\paragraph{The line under comment.} An ion enters a solid through a flat surface and releases, on average,
\begin{equation}
\gamma=\frac{P\,L\,S_e}{W\cos\theta}
\label{eq:result}
\end{equation}
electrons into the vacuum. Here $\theta$ is the angle between the ion's velocity and the inward surface normal, with $0\le\theta<\pi/2$. The depth $z$ is measured along that normal from the surface, and $s$ is the length of path the ion has covered inside the solid. The electronic stopping power $S_e$ is the energy lost to electrons per unit of $s$, taken as positive. The premises are these.
\begin{enumerate}
\item The ion moves on a straight line and stays in the solid, which fills $z>0$.
\item $S_e$ is constant along the part of the path from which electrons escape, and the ion creates on average $S_e/W$ internal electrons per unit path.
\item An electron created at depth $z$ escapes with probability $P e^{-z/L}$, whatever the direction of the ion.
\item The yield is the kinetic one: electrons released by the neutralisation of the ion, or by recoiling atoms, are not counted.
\end{enumerate}

\paragraph{On ``$S_e/W$''.} The energy $W$ is defined as the electronic energy loss divided by the mean number of internal electrons it produces. Electrons set free by other electrons are included in that number, and each is assigned to the depth at which the ion lost the energy. An energy per length divided by an energy is a number per length, so $S_e/W$ is a density of electrons along the path. The surface barrier does not enter $W$. It acts on an electron that has reached the surface, and so it belongs to $P$.

\paragraph{On the step from path to depth.} Electrons are created per unit path, but they escape according to depth. The two lengths are related by
\begin{equation}
z=s\cos\theta .
\label{eq:depth}
\end{equation}
A path element $ds$ holds on average $(S_e/W)\,ds$ new electrons, each with escape probability $P e^{-s\cos\theta/L}$. Its contribution to the yield is therefore
\begin{equation}
d\gamma=\frac{S_e}{W}\,P\,e^{-s\cos\theta/L}\,ds .
\label{eq:element}
\end{equation}
Since $S_e$, $W$ and $P$ do not depend on $s$, they come out of the integral:
\begin{equation}
\gamma=\frac{P S_e}{W}\int_0^\infty e^{-s\cos\theta/L}\,ds
=\frac{P S_e}{W}\left[-\frac{L}{\cos\theta}\,e^{-s\cos\theta/L}\right]_0^\infty
=\frac{P L S_e}{W\cos\theta}.
\label{eq:integral}
\end{equation}
The upper limit contributes zero because $\cos\theta>0$. The cosine stands in the denominator because a tilted ion covers the path $L/\cos\theta$ while it descends by $L$.

\paragraph{On adding probabilities.} Electrons created together may have correlated fates, yet equation~\eqref{eq:element} simply adds their escape probabilities. To see why this is allowed, give electron $i$ a variable $\xi_i$ that equals 1 if it escapes and 0 if it does not. The number emitted is $\sum_i\xi_i$. The mean of a sum is the sum of the means, with or without independence, and for given depths the mean of $\xi_i$ is $P e^{-z_i/L}$. Averaging over the places of creation, whose mean density along the path is $S_e/W$, gives the integral in \eqref{eq:integral}. The result is thus a statement about the mean, and it does not fix the distribution of the number emitted.

\paragraph{On the exponential.} Premise 3 can be derived from a diffusion model. Let the internal electrons diffuse with diffusivity $D$, let them lose the ability to escape at a rate $1/\tau$, and let them leave through the surface at a rate $k$ times their density there. Release one electron per unit time at depth $z_0$, and let $n(z)$ be the number per unit depth, summed over the lateral directions. In the steady state
\begin{equation}
D\,n''-\frac{n}{\tau}+\delta(z-z_0)=0,\qquad D\,n'(0)=k\,n(0),\qquad n(\infty)=0 .
\label{eq:diffusion}
\end{equation}
Put $L=\sqrt{D\tau}$. Above and below the source the solutions that obey the two boundary conditions are
\begin{equation}
n=A\left[\cosh\frac{z}{L}+\frac{kL}{D}\sinh\frac{z}{L}\right]\ (z<z_0),\qquad
n=n(z_0)\,e^{-(z-z_0)/L}\ (z>z_0).
\label{eq:branches}
\end{equation}
Integrating \eqref{eq:diffusion} across the source gives $D\,[n'(z_0^-)-n'(z_0^+)]=1$. The second branch has $n'(z_0^+)=-n(z_0)/L$. Inserting the first branch and using $\cosh x+\sinh x=e^x$ leads to
\begin{equation}
D\left[n'(z_0^-)+\frac{n(z_0)}{L}\right]
=A\,\frac{D+kL}{L}\,e^{z_0/L}=1 .
\label{eq:jump}
\end{equation}
One electron is supplied per unit time, so the outflow $k\,n(0)=kA$ is the escape probability:
\begin{equation}
kA=\frac{kL}{D+kL}\,e^{-z_0/L}.
\label{eq:escape}
\end{equation}
This is $P e^{-z_0/L}$ with $P=kL/(D+kL)$. In this model $L$ is a diffusion length, and $P$ lies between 0 and 1 because $D$, $k$ and $L$ are positive.

\paragraph{On what $P$ and $L$ do separately.} For any escape probability $p(z)$ with a finite integral, the steps above give
\begin{equation}
\gamma=\frac{S_e}{W\cos\theta}\int_0^\infty p(z)\,dz .
\label{eq:area}
\end{equation}
The yield therefore depends on the area under $p(z)$, which is $PL$ for the exponential. As a second case, let electrons start in all directions with equal probability, fly straight with mean free path $\lambda$, and meet no surface barrier. With $\mu$ the cosine of the angle to the outward normal, half of the electrons start outward, and these have $\mu$ spread evenly between 0 and 1. The way to the surface is $z/\mu$, so
\begin{equation}
p(z)=\frac12\int_0^1 e^{-z/(\lambda\mu)}\,d\mu,\qquad
\int_0^\infty p\,dz=\frac12\int_0^1\lambda\mu\,d\mu=\frac{\lambda}{4}.
\label{eq:isotropic}
\end{equation}
At the surface $p(0)=1/2$. Inserting $P=1/2$ and $L=\lambda$ in \eqref{eq:result} would give the area $\lambda/2$, twice the correct one. The reason is that oblique electrons have a longer way out, which makes $p(z)$ fall faster than $e^{-z/\lambda}$.

\paragraph{On ``constant over the escape depth''.} Suppose that $S_e$ varies along the path. Then it stays under the integral, and
\begin{equation}
\gamma=\frac{PL}{W\cos\theta}\,\langle S_e\rangle,\qquad
\langle S_e\rangle=\frac1L\int_0^\infty S_e\!\left(\frac{z}{\cos\theta}\right)e^{-z/L}\,dz .
\label{eq:average}
\end{equation}
The weight $e^{-z/L}/L$ integrates to 1, so a constant $S_e$ returns \eqref{eq:result}. For constant $S_e$ the same weight is the distribution of the depths from which the emitted electrons come, and its mean is $L$.

An ion of initial energy $E_0$ cannot lose energy at a constant rate over an infinite path. In the two models below, the resulting relative error is a function of the parameter
\begin{equation}
\eta=\frac{S_0L}{E_0\cos\theta},
\label{eq:eta}
\end{equation}
where $S_0$ is the stopping power at entry. It is the energy lost at the rate $S_0$ over the path $L/\cos\theta$, as a fraction of $E_0$. In both models, electrons take all the energy the ion loses, and $W$ stays fixed.

In the first model $S_e=S_0$ until the ion stops at $s=E_0/S_0$. Cutting the integral in \eqref{eq:integral} there gives
\begin{equation}
\gamma_1=\frac{PLS_0}{W\cos\theta}\left(1-e^{-1/\eta}\right).
\label{eq:finite}
\end{equation}
In the second model $S_e$ is proportional to the remaining energy $E$. Then $dE/ds=-S_0E/E_0$, hence $E=E_0e^{-S_0s/E_0}$ and $S_e=S_0e^{-S_0s/E_0}$. The exponents add, and
\begin{equation}
\gamma_2=\frac{PS_0}{W}\int_0^\infty e^{-s\left(\cos\theta/L+S_0/E_0\right)}ds
=\frac{PLS_0}{W\cos\theta}\,\frac{1}{1+\eta}.
\label{eq:proportional}
\end{equation}
Both reduce to \eqref{eq:result} as $\eta\to0$.

\paragraph{On grazing incidence.} Equation~\eqref{eq:result} diverges as $\theta\to\pi/2$. In that limit $\eta\to\infty$, so its premise of constant stopping over an unlimited path conflicts with the finite energy of the ion. Both models then give the same finite limit,
\begin{equation}
\gamma_1,\ \gamma_2\ \longrightarrow\ \frac{P E_0}{W}.
\label{eq:grazing}
\end{equation}
The ion spends all its energy at the surface, where it creates $E_0/W$ electrons that each escape with probability $P$.

The passage from \eqref{eq:result} to the grazing limit \eqref{eq:grazing} is plotted as the yield in units of $PE_0/W$ against $\eta$, which grows with the tilt when $S_0$, $L$ and $E_0$ are held fixed. Equation~\eqref{eq:result}, with $S_e=S_0$, rises in proportion to $\eta$ and crosses the limit at $\eta=1$. Both models bend away from it and approach the limit from below, with $\gamma_1$ above $\gamma_2$.

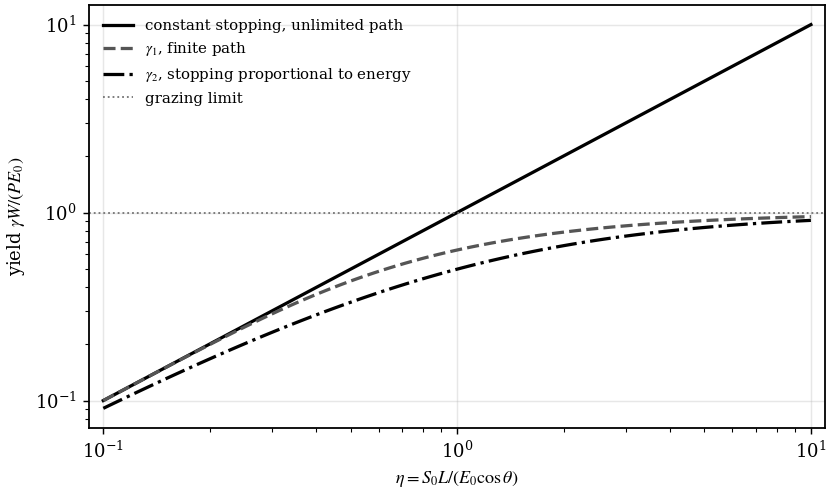

\paragraph{On the current read at an aperture.} A singly charged positive ion that stays in the aperture brings the charge $+e$. Each electron that leaves for good removes $-e$. If no emitted electron returns and no other charge arrives or leaves, an ion current $I_b$ is read as
\begin{equation}
I=I_b\,(1+\gamma).
\label{eq:current}
\end{equation}
The emission adds to the reading, and the ion current is recovered by dividing by $1+\gamma$.

\paragraph{In numbers: protons on a graphite aperture.} Let H$^+$ ions of 100 keV strike graphite at 60$^\circ$ from the normal. The hexagonal cell of AB-stacked graphite holds two layers with two atoms each, so its atomic density is
\begin{equation}
n_{\mathrm C}=\frac{4}{(\sqrt3/2)\,a^2c}.
\label{eq:density}
\end{equation}
The compiled values $a=$ 2.461 \AA\ (Wikipedia, 300 K) and $c=$ 6.7076 \AA\ (Lebedeva 2016, 297 K) give $n_{\mathrm C}=$ 114 nm$^{-3}$. The aperture is taken to have this density throughout, and the ions to meet the atoms at random positions.

The remaining parameters are assumed: an electronic stopping cross section $\sigma_e=$ 140 eV\,\AA$^2$ per atom, an energy $W=$ 30 eV per internal electron, an escape length $L=$ 1 nm and a surface escape probability $P=$ 0.2. The stopping power is
\begin{equation}
S_e=n_{\mathrm C}\,\sigma_e ,
\label{eq:stopping}
\end{equation}
which amounts to 159 eV/nm. Equation~\eqref{eq:result} then gives
\begin{equation}
\gamma=\frac{P L\,n_{\mathrm C}\sigma_e}{W\cos\theta}=2.12 .
\label{eq:number}
\end{equation}
At normal incidence the same parameters give 1.06, half as much, because $\cos\theta=1/2$ at the stated angle.

The premise of constant stopping can be tested in the two models with \eqref{eq:eta}. Over the path $L/\cos\theta$ the proton loses 318 eV, which is 0.318\% of its initial energy. With stopping proportional to energy, \eqref{eq:proportional} lowers the yield by 0.317\%, and the finite path in \eqref{eq:finite} lowers it by less than that. By \eqref{eq:current} the aperture reads 3.12 times the ion current. These yields and currents belong to the model with its assumed parameters.